# Island edges and the wetting-layer step in force per width

**Student:** The rule says that replacing a bare substrate surface by a thin, unstrained wetting film changes the force per width, or stress–thickness product, by

$$\Delta f=f_\mathrm{f}+f_\mathrm{i}-f_\mathrm{s}. \tag{1}$$

Here $f_\mathrm{f}$, $f_\mathrm{i}$ and $f_\mathrm{s}$ are the surface stresses of the film, the interface and the bare substrate. At coverage $\theta$ the change is supposed to be $\theta\,\Delta f$. I accept the bookkeeping for a closed layer: one surface is removed, and a surface and an interface are added. But a half-finished layer consists of islands. How can a tension persist up to the rim of an island, where nothing pulls back?

**Lecturer:** That it does is the assumption of no edge effects. We can locate it by deriving the rule in a model that has edges.

## Where the assumption enters

**Lecturer:** Let the substrate surface be the $xy$ plane. The layer forms parallel stripes along $y$, of width $w$ and period $L$, so that $\theta=w/L$. All stresses are $xx$ components, tension is positive, and there is no displacement along $y$. A surface stress is the derivative, with respect to strain, of the energy per undeformed area.

Take the substrate to be thick and stiff. By this I mean that stretching or bending it gives its surface a uniform strain $\varepsilon$ along $x$, which the stripes do not distort locally. The stresses $f_\mathrm{s}$ and $f_\mathrm{i}$ belong to that surface.

The layer is a linear elastic sheet of thickness $h$ and stretching stiffness $K$. It can slip by $u(x)$ from its sites on the substrate, against springs of stiffness $k$ per area. "Unstrained" means that the sheet has no bulk stress when $u$ and $\varepsilon$ vanish, so that its tension is then $f_\mathrm{f}$. With a prime for $\mathrm{d}/\mathrm{d}x$, the energy of one period, per length along $y$ and up to a constant, is

$$E=\int_{-w/2}^{w/2}\left[f_\mathrm{f}(\varepsilon+u')+\tfrac12K(\varepsilon+u')^2+\tfrac12ku^2\right]\mathrm{d}x+f_\mathrm{i}\,\varepsilon w+f_\mathrm{s}\,\varepsilon(L-w). \tag{2}$$

The force per width that loads the substrate is the work per area and per unit strain, $F=L^{-1}\,\mathrm{d}E/\mathrm{d}\varepsilon$ at $\varepsilon=0$.

**Student:** But the slip readjusts when you strain the substrate. Your derivative has to include that.

**Lecturer:** In equilibrium $E$ is stationary with respect to $u$, so the readjustment adds nothing to the first derivative. Write $N=f_\mathrm{f}+Ku'$ for the local tension of the sheet at $\varepsilon=0$, and $\bar N$ for its average over the stripe. Differentiating (2) gives $F=\theta(\bar N+f_\mathrm{i})+(1-\theta)f_\mathrm{s}$. Subtract the bare value $f_\mathrm{s}$:

$$\Delta F=\theta\,(\bar N+f_\mathrm{i}-f_\mathrm{s}),\qquad \bar N=f_\mathrm{f}+K\,\frac{u(w/2)-u(-w/2)}{w}. \tag{3}$$

This becomes $\theta\,\Delta f$ when we put $\bar N=f_\mathrm{f}$. That is where the assumption enters: it says that a stripe keeps the width it would have with every atom on its site.

## Letting the edges move

**Student:** Then drop it. A stripe under tension should pull its edges inward.

**Lecturer:** Vary $u$ in (2) at $\varepsilon=0$ and integrate by parts:

$$\delta E=\int_{-w/2}^{w/2}(ku-N')\,\delta u\,\mathrm{d}x+\Big[N\,\delta u\Big]_{-w/2}^{w/2}.$$

The integral requires $N'=ku$. The edges are free to move, so the boundary term requires $N(\pm w/2)=0$, which is your objection in the form of a boundary condition. Since $N'=Ku''$, the slip obeys $u''=u/\lambda^2$ with the relaxation length

$$\lambda=\sqrt{K/k}.$$

The solution that meets both boundary conditions is

$$u=-\frac{f_\mathrm{f}\lambda}{K}\,\frac{\sinh(x/\lambda)}{\cosh(w/2\lambda)},\qquad N=f_\mathrm{f}\left[1-\frac{\cosh(x/\lambda)}{\cosh(w/2\lambda)}\right].$$

For positive $f_\mathrm{f}$ both edges move inward, as you expected. The mean tension is

$$\bar N=f_\mathrm{f}\left[1-\frac{2\lambda}{w}\tanh\frac{w}{2\lambda}\right], \tag{4}$$

and (3) becomes

$$\Delta F=\theta\,\Delta f+F_\mathrm{edge},\qquad F_\mathrm{edge}=-\theta f_\mathrm{f}\,\frac{2\lambda}{w}\tanh\frac{w}{2\lambda}. \tag{5}$$

For $w\gg\lambda$ the hyperbolic tangent tends to one. Each period has two edges, so the edge length per area is $\rho=2/L=2\theta/w$, and the first correction takes the form

$$\Delta F\simeq\theta\,\Delta f-f_\mathrm{f}\,\lambda\,\rho. \tag{6}$$

The rule counts area, and the correction counts perimeter. The edge term of (6) exceeds that of (5) in magnitude by the fraction $\coth(w/2\lambda)-1=2/(e^{w/\lambda}-1)$. The uncorrected rule returns in the limit of infinitely stiff springs, $\lambda\to0$.

**Student:** I'm suspicious. The two edges pull on the substrate with equal and opposite forces, whether they slip or not. Why should the substrate notice the slip?

**Lecturer:** The net force vanishes, but the load is the first moment of the forces. The sheet exerts the traction $ku=N'$ on the substrate, and integration by parts gives

$$-\int_{-w/2}^{w/2}x\,ku\,\mathrm{d}x=\int_{-w/2}^{w/2}N\,\mathrm{d}x=w\bar N.$$

Without slip, a force $f_\mathrm{f}$ per length acts at each rim, and the two are a distance $w$ apart. In a wide stripe with slip, the same force is spread over a zone in which it decays inward as $e^{-d/\lambda}$, with $d$ the distance from the rim. Its centre of action lies a distance $\lambda$ inside. The lever arm shrinks from $w$ to $w-2\lambda$, which reproduces (6).

**Student:** Then why does the correction contain $f_\mathrm{f}$ and not the whole of $\Delta f$? The interface ends at the rim too.

**Lecturer:** In (2), $f_\mathrm{i}$ and $f_\mathrm{s}$ multiply the prescribed substrate strain and do not couple to $u$. The part that relaxes is the part carried by the sheet. Two layers with the same $\Delta f$ can therefore have different edge corrections, and the sign of the correction is opposite to that of $f_\mathrm{f}$, whatever the sign of $\Delta f$.

## Completing the layer

**Student:** Something is still wrong. Let the stripes widen at fixed $L$ until $\theta\to1$. Your correction stays finite, so you fail to recover (1).

**Lecturer:** As long as a gap remains, the edges are free and the correction remains. Put $w=\theta L$ in (5) and differentiate at fixed $L$:

$$\frac{\mathrm{d}\,\Delta F}{\mathrm{d}\theta}=\Delta f-\frac{f_\mathrm{f}}{\cosh^2(\theta L/2\lambda)}.$$

The initial slope is $f_\mathrm{i}-f_\mathrm{s}$, because a very narrow stripe relaxes its tension away. Once $w\gg\lambda$, the slope is $\Delta f$, and the curve runs parallel to the uncorrected line with the offset $-2f_\mathrm{f}\lambda/L$.

When neighbouring stripes join, the free-edge condition is replaced by periodicity of $u$ and $N$. The periodic solution of $u''=u/\lambda^2$ is $u=0$, so the tension returns to $f_\mathrm{f}$ everywhere. The force per width jumps by

$$F_\mathrm{join}=\frac{2f_\mathrm{f}\lambda}{L}\tanh\frac{L}{2\lambda}, \tag{7}$$

which is tensile for positive $f_\mathrm{f}$. The total step from bare substrate to closed layer is (1). The edges change the path by which it is reached.

## The size for silver on W(110)

**Student:** Everything hangs on $\lambda$, and you have hidden two unknown stiffnesses in it. What are they for a silver layer on W(110)?

**Lecturer:** We need further premises, and the numbers will be those of this model of Ag on W(110). Treat the tungsten as the stiff substrate. Assume a (111)-oriented silver layer of thickness $h$ = 0.25 nm, with $x$ along its $[1\bar10]$ direction and the normal $z$ along $[111]$. Assume that it stretches like a slab of bulk silver, and that the springs are as stiff as such a slab sheared by $\gamma=u/h$.

The compiled room-temperature constants of silver, listed by Blaschke, are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. In the cube axes, a strain $e_{ij}$ stores the energy density

$$W=\tfrac12C_{12}\Big(\sum_i e_{ii}\Big)^2+C_{44}\sum_{i,j}e_{ij}^2+\tfrac12D\sum_i e_{ii}^2,\qquad D=C_{11}-C_{12}-2C_{44}.$$

The first two sums keep their form under rotation. For a strain with components $e_{xx}$, $e_{zz}$ and $\gamma=2e_{xz}$ in the layer's axes, the last sum equals $\tfrac12e_{xx}^2+\tfrac23e_{xx}e_{zz}+\tfrac13e_{zz}^2+\tfrac13\gamma^2$. Hence

$$W=\tfrac12c_{xx}e_{xx}^2+c_{xz}e_{xx}e_{zz}+\tfrac12c_{zz}e_{zz}^2+\tfrac12G\gamma^2,$$

with

$$c_{xx}=C_{12}+2C_{44}+\tfrac12D,\qquad c_{zz}=C_{12}+2C_{44}+\tfrac13D,$$

$$c_{xz}=C_{12}+\tfrac13D,\qquad G=C_{44}+\tfrac13D.$$

The top of the layer is free, so $e_{zz}$ takes the value $-c_{xz}e_{xx}/c_{zz}$ that minimises $W$. The stretching modulus is then $Y=c_{xx}-c_{xz}^2/c_{zz}$, and

$$K=Yh,\qquad k=G/h,\qquad \lambda=h\sqrt{Y/G}.$$

This gives $Y$ = 123 GPa and $G$ = 25.5 GPa. The stiffnesses are $K$ = 30.7 N/m and $k$ = 102 GPa/nm, and the relaxation length is $\lambda$ = 0.549 nm.

**Student:** And the surface stresses?

**Lecturer:** Take the assumed values $f_\mathrm{f}$ = 1.0 N/m, $f_\mathrm{i}$ = 0.5 N/m and $f_\mathrm{s}$ = 3.0 N/m. The full step is $\Delta f$ = −1.50 N/m, which is compressive. At $\theta$ = 0.5 the uncorrected rule gives −0.750 N/m. Define the relative correction

$$\eta=\frac{F_\mathrm{edge}}{\theta\,\Delta f}=-\frac{f_\mathrm{f}}{\Delta f}\,\frac{2\lambda}{w}\tanh\frac{w}{2\lambda},$$

which at given $w$ is independent of coverage. At our coverage, (4) and (5) give:

| $w$ (nm) | $\bar N/f_\mathrm{f}$ | $F_\mathrm{edge}$ (N/m) | $\Delta F$ (N/m) | $\eta$ (%) |
|---|---|---|---|---|
| 2 | 0.479 | −0.260 | −1.01 | 34.7 |
| 5 | 0.781 | −0.110 | −0.860 | 14.6 |
| 10 | 0.890 | −0.0549 | −0.805 | 7.31 |
| 50 | 0.978 | −0.0110 | −0.761 | 1.46 |

The edges release part of a tensile contribution, so they make the compressive change larger. For the narrowest stripes the correction is about a third of the uncorrected value. It falls below 1 % for widths above 73 nm. With a period of 20 nm, the tensile jump (7) on joining is 0.0549 N/m, or 3.66 % of the magnitude of the full step.

Open stripes fall below the uncorrected line $\theta\,\Delta f$ and then run parallel to it, with a larger offset for the shorter period. The plot shows $\Delta F$ from (5) against coverage at the fixed periods $L$ = 20 nm and 4 nm, with $\lambda$ = 0.549 nm and the assumed surface stresses. As $\theta\to1$, each curve overshoots the closed-layer value $\Delta f$ by the amount that the jump (7) takes back when the stripes join.

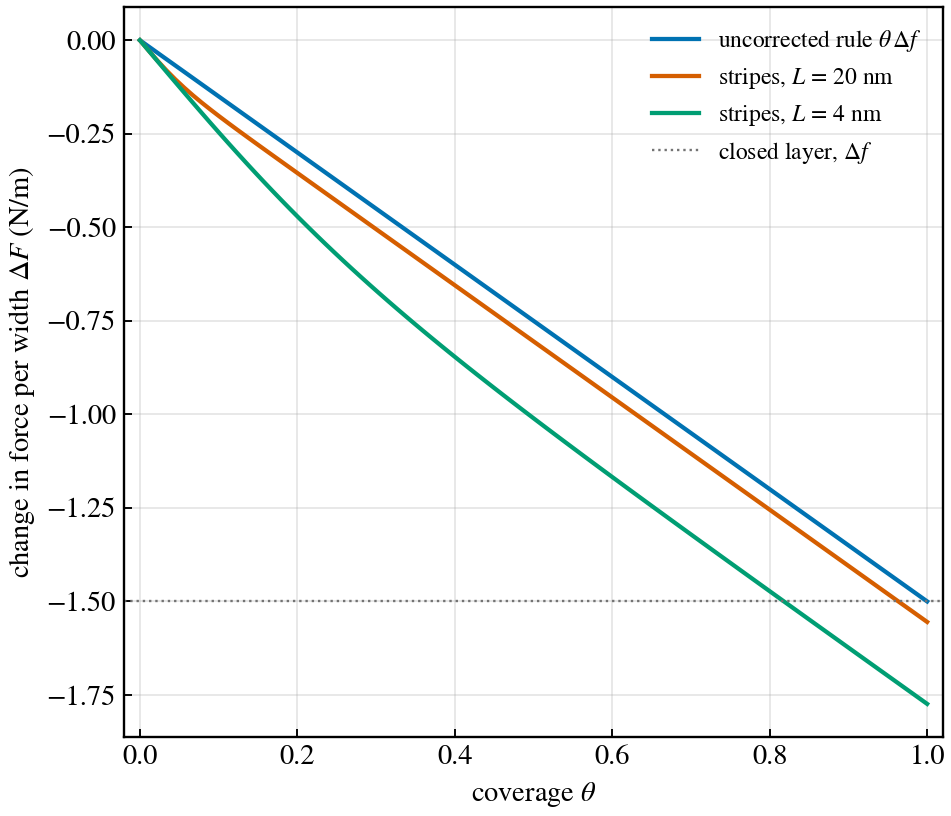

**Student:** You gave the silver–tungsten bond the shear stiffness of silver. What if it is softer?

**Lecturer:** The length $\lambda$ varies as $k^{-1/2}$. Springs four times softer double it, and for $w$ = 10 nm they raise $\eta$ from 7.31 % to 14.6 %.

## A relaxation length of atomic size

**Student:** Your $\lambda$ is little more than two layer thicknesses. Why should I trust a differential equation over such a distance?

**Lecturer:** We can solve the same model for discrete rows of atoms. Let a stripe have $n$ rows a distance $a$ apart, so that $w=na$. The bond between rows $j$ and $j+1$ carries the tension $N_j=f_\mathrm{f}+K(u_{j+1}-u_j)/a$. Force balance on row $j$ reads $N_j-N_{j-1}=ka\,u_j$, with $N_0=N_n=0$ at the free ends. Subtracting the balances of neighbouring rows gives

$$N_{j+1}-2N_j+N_{j-1}=\frac{a^2}{\lambda^2}\,(N_j-f_\mathrm{f}),$$

which is solved by

$$N_j=f_\mathrm{f}\left[1-\frac{\cosh\big(q(j-n/2)\big)}{\cosh(qn/2)}\right],\qquad \sinh\frac q2=\frac{a}{2\lambda}.$$

Each bond stands for a length $a$ in the energy. Summing the geometric series therefore gives

$$\bar N=\frac1n\sum_{j=1}^{n-1}N_j=f_\mathrm{f}\left[1-\frac1n\coth\frac q2\,\tanh\frac{qn}{2}\right].$$

For a wide stripe this has the form of (4), with $\lambda$ replaced by

$$\lambda_\mathrm{rows}=\frac a2\coth\frac q2=\sqrt{\lambda^2+\frac{a^2}{4}}.$$

With an assumed spacing $a$ = 0.25 nm, we get $\lambda_\mathrm{rows}$ = 0.563 nm. Discreteness raises the edge term in (6) by 2.6 %.

**Student:** The outermost row could also have an energy of its own, which (2) leaves out.

**Lecturer:** Give each edge an energy $\beta(\varepsilon)$ per length. Then $E$ gains $2\beta$ and $F$ gains $\rho\,\mathrm{d}\beta/\mathrm{d}\varepsilon$. This also counts perimeter, so the coefficient of $\rho$ in (6) becomes $\mathrm{d}\beta/\mathrm{d}\varepsilon-f_\mathrm{f}\lambda$. The table takes $\beta$ to be independent of strain.

**Student:** So the premises are straight stripes, a linear elastic sheet without bulk stress on its sites, linear springs, a uniformly strained substrate and no strain-dependent edge energy.

**Lecturer:** Under those premises the closed layer gives the step $\Delta f$. An open layer of wide stripes gives $\theta\,\Delta f-f_\mathrm{f}\lambda\rho$, as if a band of width $\lambda$ along each edge carried none of the film's surface stress. In our model of silver on W(110), that band is 0.549 nm wide.